\textbf{Student:} My vibrational diffusion Monte Carlo run for CH$_4$ carries continuous weights. Why resample with a comb? Independent draws already give the right mean.

\textbf{Lecturer:} Compare the variances. Take $N$ walkers with weights $w_i>0$, total $W$ and shares $p_i=w_i/W$. Lay half-open intervals of length $Np_i$ end to end on $[0,N)$. The comb has teeth at $u,u+1,\dots,u+N-1$, with one offset $u$ uniform on $[0,1)$. Multinomial resampling instead drops $N$ independent uniform points. Either way walker $i$ gets $n_i$ copies, one per point in its interval, each of weight $W/N$. Call $L$ the expected fraction of walkers left without a copy.

\textbf{Student:} Show me the smallest case.

\textbf{Lecturer:} Take two walkers and one harmonic mode modelling the symmetric stretch: $V=\hbar\omega q^2/2$, with dimensionless $q$ and an assumed wavenumber $\omega/(2\pi c)=3000$~cm$^{-1}$. Start with equal weights, let an imaginary-time step $\Delta\tau=0.25$~fs end at $q_1=0$ and $q_2=1$, and multiply each weight by $\exp[-V(q_i)\Delta\tau/\hbar]$. Then
\begin{equation}
2p_{1,2}=1\pm\delta,\qquad \delta=\tanh\frac{\omega\Delta\tau}{4}=0.0353.
\end{equation}
Walker 1 owns $[0,1+\delta)$. It catches the first tooth, and the second too if $u<\delta$. So $(n_1,n_2)$ is $(2,0)$ with probability $\delta$ and $(1,1)$ otherwise. The mean is $\langle n_1\rangle=1+\delta$, and
\begin{equation}
\mathrm{Var}\,n_1=\delta(1-\delta)=0.0341,\qquad L=\frac{\delta}{2}=0.0177.
\end{equation}
Independent draws give $(2,0)$, $(1,1)$ and $(0,2)$ with probabilities $(1+\delta)^2/4$, $(1-\delta^2)/2$ and $(1-\delta)^2/4$. The mean is the same, but
\begin{equation}
\mathrm{Var}\,n_1=\frac{1-\delta^2}{2}=0.499,\qquad L=\frac{1+\delta^2}{4}=0.250.
\end{equation}

\textbf{Student:} Two walkers could be a lucky case.

\textbf{Lecturer:} For any $N$, write $Np_i=m_i+f_i$, with integer $m_i$ and $0\le f_i<1$. The first $m_i$ units of the interval contain $m_i$ teeth whatever the offset, and the remainder holds one more with probability $f_i$. Hence $n_i$ is $\lfloor Np_i\rfloor$ or $\lceil Np_i\rceil$, and
\begin{equation}
\langle n_i\rangle=Np_i,\qquad \mathrm{Var}\,n_i=f_i(1-f_i)\le\frac14.
\end{equation}
With independent draws $n_i$ is binomial, with variance $Np_i(1-p_i)$. Setting $N=2$ and $f_1=\delta$ recovers both model variances.

\textbf{Student:} But one offset correlates all the copy numbers. Surely that biases weighted sums?

\textbf{Lecturer:} For given walkers and any function $A(q)$, linearity gives
\begin{equation}
\Bigl\langle\frac{W}{N}\sum_i n_iA(q_i)\Bigr\rangle=\sum_i w_iA(q_i),
\end{equation}
whatever the correlations. A pass preserves each weighted sum on average.

\textbf{Student:} I also expected independent draws to lose a fraction $1/e$. Yours lose a quarter at $\delta=0$.

\textbf{Lecturer:} That fraction needs large $N$. Each independent draw misses walker $i$ with probability $1-p_i$, while the whole comb misses it with probability $\max(0,1-Np_i)$. Because the deviations $Np_i-1$ sum to zero,
\begin{equation}
L_{\mathrm{mult}}=\frac1N\sum_i(1-p_i)^N,\qquad
L_{\mathrm{comb}}=\frac{1}{2N}\sum_i|Np_i-1|.
\end{equation}
At equal weights $L_{\mathrm{mult}}=(1-1/N)^N$, which is $1/4$ for $N=2$ and tends to $1/e$ as $N\to\infty$. The comb's loss is half the mean absolute deviation of the weights, divided by their mean.

\textbf{Student:} And for a large population in our model?

\textbf{Lecturer:} Take $N$ even and put half the walkers at each position, so that $Np_i=1\pm\delta$. Then $L_{\mathrm{comb}}=\delta/2$, while $L_{\mathrm{mult}}\to e^{-1}\cosh\delta$. Out of 1000 walkers, independent draws lose on average 368 per pass and the comb 17.7. As $\delta\to0$ the comb's loss vanishes with the weight spread, whereas independent draws still discard walkers whose weights needed no correction.

Does the comb keep its advantage as the weights spread further? The plot shows $L$ against $\delta$ for equally many walkers with $Np_i=1+\delta$ and $1-\delta$, with our step of 0.25 fs marked at $\delta=0.0353$. The comb's loss rises linearly from zero, while that of independent draws starts at $1/4$ for two walkers and at $1/e$ for a large population; the gap narrows as $\delta$ grows, but closes only for $N=2$ at $\delta=1$, where one walker carries all the weight.

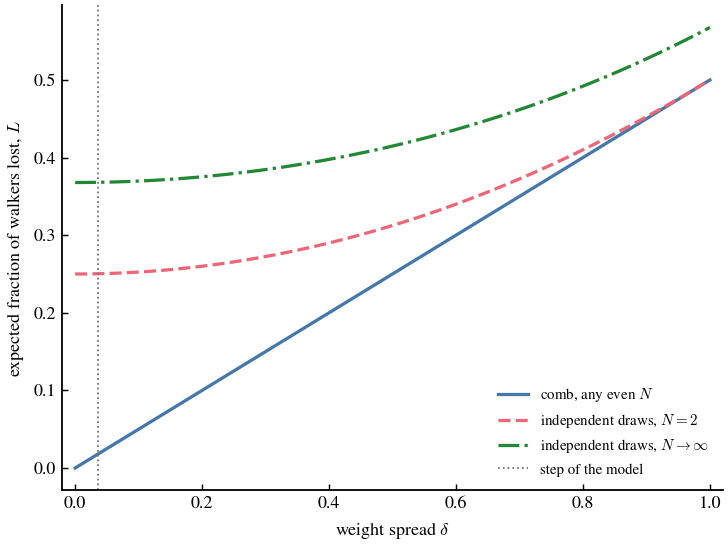

